Rytov dispersion and folded acoustic minigaps in a Si/Ge superlattice

Student: You claim that a stack of alternating silicon and germanium layers turns one straight acoustic line into folded branches with gaps. I want that derived twice, by methods that do not lean on each other.

Lecturer: First the statement and its conventions. Layer 1 has thickness d₁, density ρ₁ and stiffness C₁, layer 2 has d₂, ρ₂ and C₂, and the period is d = d₁ + d₂. The wave is longitudinal and runs along the layer normal x, which is a cube axis of both crystals, so C is the elastic constant C₁₁. In layer i the sound speed is vᵢ = √(Cᵢ/ρᵢ) and the acoustic impedance is Zᵢ = ρᵢvᵢ. The time factor is exp(−iωt), with ω > 0. I write

α = ωd₁/v₁, β = ωd₂/v₂, τ = d₁/v₁ + d₂/v₂ = d/v, ε = |Z₁ − Z₂|/√(Z₁Z₂).

The last part of the τ definition fixes the mean speed v through the travel time. The claim has three parts.

(1) cos(qd) = cos(ωd/v) − (ε²/2) sin α sin β.
(2) For ε → 0 the branches are ω = v|q + 2πm/d|, with m any integer.
(3) To leading order in ε, the gap at ω = mπv/d, m = 1, 2, 3, ..., has the full width Δω = 2ε(v/d)|sin αₘ|, where αₘ is α at that frequency.

Student: What does q mean when the medium is not uniform?

Lecturer: It is the Bloch wave number: moving by one period multiplies the displacement and the stress by exp(iqd). Hence q and q + 2π/d label the same wave.

ROUTE A: TRANSFER MATRIX

Student: Start with the equation of motion, please.

Lecturer: With displacement u and stress σ, each layer obeys

σ = C du/dx, dσ/dx = −ρω²u.

With k = ω/v, the solution that starts from u(0) and σ(0) is

u(x) = u(0) cos kx + [σ(0)/(Ck)] sin kx,
σ(x) = −Ck u(0) sin kx + σ(0) cos kx.

Since C = ρv², the product Ck equals ωZ. Crossing layer 1 therefore multiplies the column (u, σ) by the matrix M₁ with rows

[cos α, sin α/(ωZ₁)]
[−ωZ₁ sin α, cos α].

M₂ has the same form with β and Z₂.

Student: Why may you simply multiply the two?

Lecturer: Because u and σ are both continuous at a bonded interface, so the column leaving layer 1 is the column entering layer 2. One period gives T = M₂M₁. Each factor has determinant cos² + sin² = 1, so det T = 1 and the eigenvalues of T are λ and 1/λ. Bloch's condition sets λ = exp(iqd), and their sum is the trace:

2 cos(qd) = tr T.

The two diagonal elements of M₂M₁ are

cos α cos β − (Z₁/Z₂) sin α sin β,
cos α cos β − (Z₂/Z₁) sin α sin β.

Half their sum gives

cos(qd) = cos α cos β − ½(Z₁/Z₂ + Z₂/Z₁) sin α sin β.

Student: That is not yet your formula (1).

Lecturer: The bracket satisfies

½(Z₁/Z₂ + Z₂/Z₁) = 1 + (Z₁ − Z₂)²/(2Z₁Z₂) = 1 + ε²/2.

The 1 combines with cos α cos β into cos(α + β), and α + β = ωτ = ωd/v. That is (1), with no expansion in ε.

Student: And the folding?

Lecturer: Set ε = 0. Then cos(qd) = cos(ωd/v), which means ωd/v = ±(qd + 2πm). Since ω is positive, ω = v|q + 2πm/d|, which is (2). Two of these branches cross where ωd/v = mπ with m = 1, 2, 3, ...: at the zone boundary q = π/d for odd m, and at q = 0 for even m.

Student: Now the gap. I expect a correction of order ε², because ε² is what stands in (1). You claim order ε.

Lecturer: Put ωd/v = mπ + δ with small δ. At δ = 0 we have βₘ = mπ − αₘ, so

sin βₘ = −(−1)^m sin αₘ.

Multiply (1) by (−1)^m and expand:

(−1)^m cos(qd) = 1 − δ²/2 + (ε²/2) sin² αₘ + smaller terms.

A real q needs the right side to be at most 1. It exceeds 1 when δ² < ε² sin² αₘ. The cosine is quadratic around its extremum, so a lift of order ε² opens an interval of order ε. The interval runs from δ = −ε|sin αₘ| to δ = +ε|sin αₘ|. Its full width in δ is 2ε|sin αₘ|, and ω = (v/d)(mπ + δ) turns this into (3).

Student: What did you drop?

Lecturer: For δ of order ε, replacing sin α sin β by its value at δ = 0 costs a term of order ε²δ, which is order ε³. The next term of the cosine is of order δ⁴. Both are smaller than the ε² terms kept, provided m is fixed and sin αₘ ≠ 0.

Student: And if sin αₘ = 0? Then you have divided up nothing.

Lecturer: Then layer 1 holds n₁ whole half wavelengths, α = n₁π. Because α + β = mπ, layer 2 holds n₂ = m − n₁ of them. Let f = (d₁/v₁)/τ be the share of the travel time spent in layer 1. Near this frequency α = n₁π + fδ and β = n₂π + (1 − f)δ, so (1) becomes

(−1)^m cos(qd) = cos δ − (ε²/2) sin(fδ) sin((1 − f)δ).

For small nonzero δ, the cosine is below 1 and the product of sines is positive. The right side stays below 1 on both sides of δ = 0, so q is real there and the gap is closed.

Student: So it suffices that one layer holds whole half wavelengths?

Lecturer: At a crossing frequency, yes, because the other layer then does so too. At a frequency with ωd/v ≠ mπ there is no crossing, and the condition on one layer closes nothing.

ROUTE B: STATIONARY ACTION AND STANDING WAVES

Student: A second derivation that multiplies the same matrices would not count.

Lecturer: This one has no matrices carried through the layers and no stress condition put in by hand. It starts from Hamilton's principle. For motion at frequency ω, the period-averaged action is stationary when

J = ½ ∫ (C|du/dx|² − ρω²|u|²) dx

is stationary. The integral runs over one period, and u is continuous with u(d) = exp(iqd) u(0). A star will mean complex conjugation.

Let U be the displacement at the start of layer 1 and V that at its end. First hold U and V fixed and make J stationary inside the layer. This gives the wave equation, whose solution with the given ends is

u(x) = [U sin(α − kx) + V sin kx]/sin α.

Student: That fails when sin α = 0.

Lecturer: It does, so this route takes sin α ≠ 0 and sin β ≠ 0 for now. Integrate the first term of J by parts. The wave equation removes the remaining integral, and the end terms leave

J₁ = (ωZ₁/2) [(|U|² + |V|²) cos α − U*V − UV*]/sin α.

Layer 2 starts at V and ends at exp(iqd)U, so J₂ follows by the same formula. Adding the two,

J = (ω/2) [A(|U|² + |V|²) − gU*V − g*UV*],
A = Z₁ cot α + Z₂ cot β,
g = Z₁/sin α + Z₂ exp(−iqd)/sin β.

The whole superlattice has been reduced to two interface displacements.

Student: Where did stress continuity go?

Lecturer: It comes out of the next step. Making J stationary against U* and V* gives

AU = gV, AV = g*U,

and these two equations state the balance of stress at the two interfaces. A nonzero solution requires A² = |g|², that is

Z₁² cot² α + Z₂² cot² β + 2Z₁Z₂ cot α cot β
= Z₁²/sin² α + Z₂²/sin² β + 2Z₁Z₂ cos(qd)/(sin α sin β).

Use 1/sin² − cot² = 1, then multiply by sin α sin β/(2Z₁Z₂):

cos(qd) = cos α cos β − [(Z₁² + Z₂²)/(2Z₁Z₂)] sin α sin β.

Since (Z₁² + Z₂²)/(2Z₁Z₂) = 1 + ε²/2, this is (1) again. For Z₁ = Z₂ it reads cos(qd) = cos(α + β), whose solutions are the folded lines (2).

Student: Fine, but if you now expand the cosine again, the gap derivation is the same one.

Lecturer: I will not expand it. At the gap edges exp(iqd) = s, with s = 1 for even m and s = −1 for odd m. Then g is real, and the pair AU = gV, AV = gU has the solutions V = U and V = −U. These are two standing waves, and each gives one edge.

For even m, half-angle formulas turn A = g and A = −g into

V = U: Z₁ tan(α/2) + Z₂ tan(β/2) = 0,
V = −U: Z₁ cot(α/2) + Z₂ cot(β/2) = 0.

Clear the denominators and write products as sums. With r = (Z₁ − Z₂)/(Z₁ + Z₂), the two conditions become

sin((α + β)/2) = ∓ r sin((α − β)/2).

For odd m the same steps give

V = U: Z₁ tan(α/2) = Z₂ cot(β/2),
V = −U: Z₁ cot(α/2) = Z₂ tan(β/2),

and hence

cos((α + β)/2) = ± r cos((α − β)/2).

Student: I see r now, where you promised ε.

Lecturer: Put α + β = mπ + δ. In both cases the left side has magnitude |sin(δ/2)|. At δ = 0, (α − β)/2 = αₘ − mπ/2, so the sine for even m and the cosine for odd m both have magnitude |sin αₘ|. To leading order the edges lie at

δ = ±2|r||sin αₘ|.

The definitions give ε = 2|r|/√(1 − r²), so 2|r| and ε agree to leading order. The width in δ is 2ε|sin αₘ|, and multiplication by v/d gives (3).

Student: How do I know that the space between those edges is forbidden and not allowed?

Lecturer: At δ = 0 relation (1) gives |cos(qd)| = 1 + (ε²/2) sin² αₘ, which exceeds 1. So the centre is forbidden, and the forbidden interval ends at the nearest frequencies where |cos(qd)| = 1, which are these two edges.

Student: Does the second route tell me anything that the first did not?

Lecturer: Yes, the order of the error. Both edges come from one equation, with r in one case and −r in the other. The edge position is a smooth function δ(r), and the width is |δ(r) − δ(−r)|. That difference is odd in r, so its first correction is of third order. The relative error of (3) is therefore of second order in ε.

Student: And your forbidden case, sin α = 0?

Lecturer: At a crossing with αₘ = n₁π and βₘ = n₂π, build the waves directly. One has its nodes at all interfaces, with amplitudes in the two layers chosen so that the stress matches. The other has its antinodes there, with equal amplitudes up to sign, and its stress vanishes at the interfaces. Both change by (−1)^m over a period and both have the same frequency. The two edges coincide, and the gap has zero width.

NUMBERS FOR A MODEL Si/Ge STACK

Student: Put in silicon and germanium.

Lecturer: For C₁₁ I take the compiled bulk values 165.64 GPa for Si (listed by Oses 2018) and 129 GPa for Ge (listed by M. Råsander 2015). The densities are assumed parameters of the model, 2300 kg/m³ for layer 1 and 5300 kg/m³ for layer 2. The layers are 4 nm and 4 nm thick, and I assume that they keep the bulk stiffness. This gives

v₁ = 8490 m/s, v₂ = 4930 m/s,
Z₁ = 1.95 × 10⁷ kg/(m² s), Z₂ = 2.61 × 10⁷ kg/(m² s),
ε = 0.293, f = 0.368.

In ordinary frequency ν = ω/(2π), the centres are m/(2τ) and the widths are ε|sin(mπf)|/(πτ). I set these beside the widths found by solving |cos(qd)| = 1 in (1) numerically:

m = 1: centre 390 GHz, width by (3) 66.6 GHz, by (1) 66.1 GHz
m = 2: centre 780 GHz, width by (3) 53.8 GHz, by (1) 53.4 GHz
m = 3: centre 1170 GHz, width by (3) 23.1 GHz, by (1) 22.9 GHz

Student: The first pair does not match perfectly.

Lecturer: Formula (3) is too wide there by 0.81 percent. If ε is halved at the same f, this relative deviation falls by a factor of 3.98, close to the factor 4 that a second-order error requires.

The gaps between successive branches narrow from the first to the third when ν is plotted against qd/π from the full relation (1), with layers of 4 nm Si and 4 nm Ge. The first and third gaps open at the zone boundary, the second at q = 0.

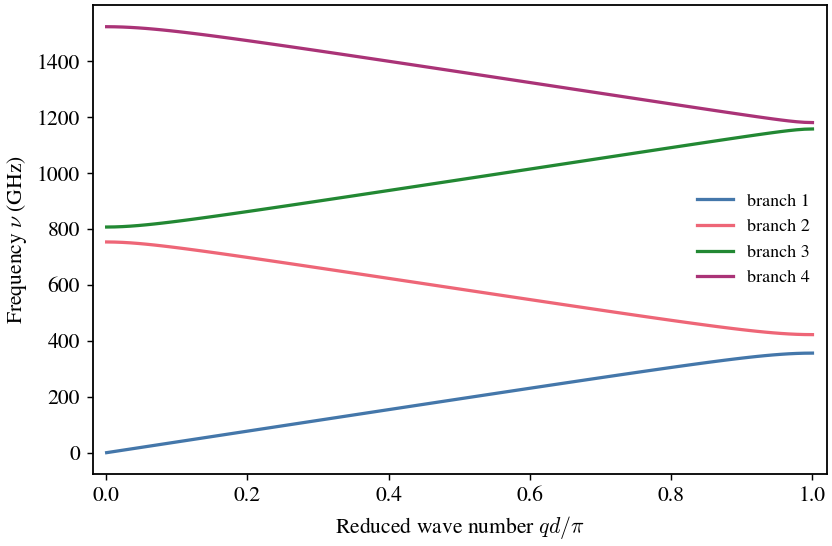

Student: Can I close the second gap by choosing a thickness?

Lecturer: Make the travel times equal, d₂ = d₁v₂/v₁. Then f = 1/2, and at m = 2 each layer holds one half wavelength. With layer 1 unchanged, the model needs d₂ = 2.33 nm.

Student: One more objection. Far below the first gap, is the slope of the lowest branch v?

Lecturer: At leading order in ε it is. Expanding (1) for small ω and q gives

(qd)² = (ωd/v)² [1 + ε²f(1 − f)],

so the slope is v/√(1 + ε²f(1 − f)). In the model it lies 0.99 percent below v, a second-order shift that (2) leaves out.

WHAT EACH ROUTE ASSUMES

Student: List the premises, so that I can see what is shared.

Lecturer: Both routes assume a linear, lossless elastic continuum with constant ρ and C in each layer, sharp bonded interfaces, an infinite periodic stack, and longitudinal motion along the normal. Both need small ε and fixed m for (3).

Route A further assumes the local equation of motion and the continuity of both displacement and stress. It needs no condition on sin α or sin β to reach (1). Its gap width rests on expanding (1) about a crossing with sin αₘ ≠ 0, and the closed gap follows from (1) by a separate expansion.

Route B further assumes Hamilton's principle and the continuity of displacement; stress continuity is a consequence. Its reduction to interface displacements needs sin α ≠ 0 and sin β ≠ 0. Its gap width rests on the two standing waves at the edges, and the closed gap follows from constructing both waves at one frequency.